Dear colleague,

Six forward voltages, three taken before current stress and three after, determine what fraction of a body diode the stacking faults have blocked. I work the inversion on readings made up for this exercise. They stand for the body diode of a 1.2 kV SiC MOSFET of area A = 0.04 cm² at T = 300 K, and all inferred values belong to the model below. Primes mark the readings after stress.

I₁ = 1 A: V₁ = 2.9137 V, V₁′ = 2.9190 V

I₂ = 4I₁ = 4 A: V₂ = 3.1954 V, V₂′ = 3.2086 V

I₃ = 16I₁ = 16 A: V₃ = 4.1071 V, V₃′ = 4.1518 V

Each voltage has an independent error of standard deviation σ = 0.1 mV, rounding included. I take the currents, area and temperature as free of error.

My premises are these. The MOS channel is off, and all readings share one junction temperature. The unfaulted diode carries a uniform current density J = I/A and obeys

V = V₀ + a ln(J/J₀) + rJ, with a = nkT/q.

Here n is the ideality factor, k Boltzmann's constant, q the elementary charge, r the resistance times area, and V₀ and J₀ are constants. Leads add a series resistance R ≥ 0. Stress blocks a fraction f of the area completely and leaves the rest uniform, with all these parameters unchanged.

At fixed total current the density in the surviving area rises to J/(1−f). Subtracting the voltage before stress from the voltage after it cancels V₀, J₀ and the lead drop RI, leaving

ΔV = a ln[1/(1−f)] + rJ f/(1−f),

where J is the original density. With L = ln[1/(1−f)], g = f/(1−f) and ρ = r/A, the drift is a straight line in current:

ΔV = b + mI, with b = aL and m = ρg.

The slope contains the product of two unknowns, so we need the intercept, and therefore a.

Before stress the terminal voltage is U + a ln(I/I₁) + SI, where S = ρ + R and U = V₀ + a ln[I₁/(AJ₀)]. Since V₀ and J₀ enter through the single constant U, the data cannot separate them. Writing λ = ln 4, we have V₂ − V₁ = aλ + 3SI₁ and V₃ − V₂ = aλ + 12SI₁. Hence

a = (5V₂ − 4V₁ − V₃)/(3λ) = 51.72 mV,

S = (V₁ − 2V₂ + V₃)/(9I₁) = 70.00 mΩ.

The drifts Dᵢ = Vᵢ′ − Vᵢ are 5.3, 13.2 and 44.7 mV. The outer two give

b = (16D₁ − D₃)/15 = 2.67 mV,

m = (D₃ − D₁)/(15I₁) = 2.63 mΩ.

The remaining parameters follow in turn: f = 1 − exp(−b/a), ρ = m/g, r = ρA and R = S − ρ.

The middle drift tests the straight line, which requires ε = D₂ − (4D₁ + D₃)/5 to vanish. Each drift has variance 2σ², so ε has variance 84σ²/25. We find ε = 0.02 mV, smaller than its standard deviation of 0.18 mV.

I propagate the errors to first order. Differentiating L = b/a and f = 1 − exp(−L) gives

δL = (δb − L δa)/a, δf = (1−f) δL.

For a linear combination of independent readings, the variance is σ² times the sum of the squared coefficients. Thus var b = 514σ²/225 and var a = 14σ²/(3λ²). Because a and b share V₁ and V₃, they are correlated; multiplying their coefficients reading by reading gives cov(a,b) = 7σ²/(5λ). The standard deviation of f is therefore

σ(f) = (1−f)(σ/a) √[514/225 − 14L/(5λ) + 14L²/(3λ²)].

For the resistances, δg/g = δL/f, so

δρ/ρ = δm/m − δL/f, δR = δS − δρ.

Expressing these through the five readings used and summing the squared coefficients completes the result:

f = (5.04 ± 0.27) %,

n = 2.001 ± 0.006,

r = (1.98 ± 0.12) mΩ cm²,

R = (20.5 ± 3.0) mΩ.

The sum S is known to 0.027 mΩ, but its division between diode and leads is over fifty times less certain, because the error of L enters ρ divided by the small fraction f. At I₃ the resistive term supplies 42.0 mV of the drift, yet it is the intercept of 2.67 mV that fixes f.

Had you assigned all of S to the diode, the slope would have given g = m/S, or f = m/(S + m) = 3.62 %. Since R ≥ 0 implies ρ ≤ S, this value is a lower bound on f within the model.

Assigning only S − R to the diode gives f = m/(S − R + m), which I plot against the assumed R with m = 2.63 mΩ and S = 70.00 mΩ held fixed. The curve rises from the lower bound at R = 0 and meets the value fixed by the intercept, 5.04 %, at R = 20.5 mΩ. It rises so gently that the band f ± σ(f) admits lead resistances several milliohms apart.

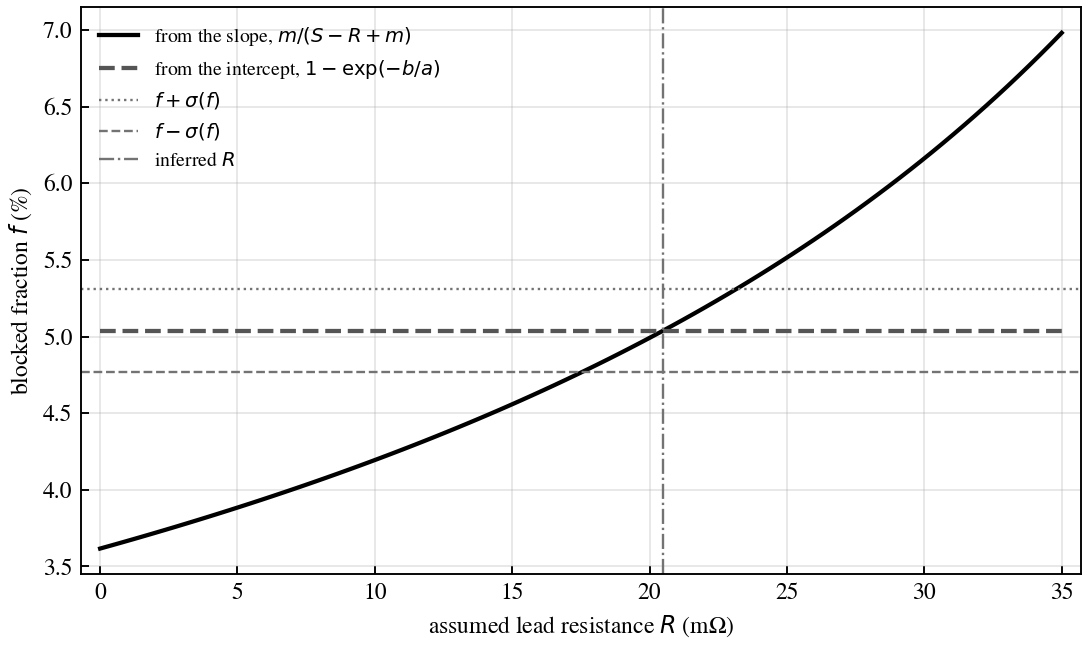

Two systematic errors escape the test with ε, because each keeps the drift linear in current. A change ΔR of the lead resistance between the sessions adds to m: it leaves f unchanged but shifts ρ by ΔR/g, or 18.9 times ΔR. An offset c common to the three later readings adds to b: it leaves m and the lower bound unchanged but shifts f by (1−f)c/a to first order. For that shift to stay below σ(f), you need to hold the voltage zero between the two sessions to within 0.15 mV.

With best regards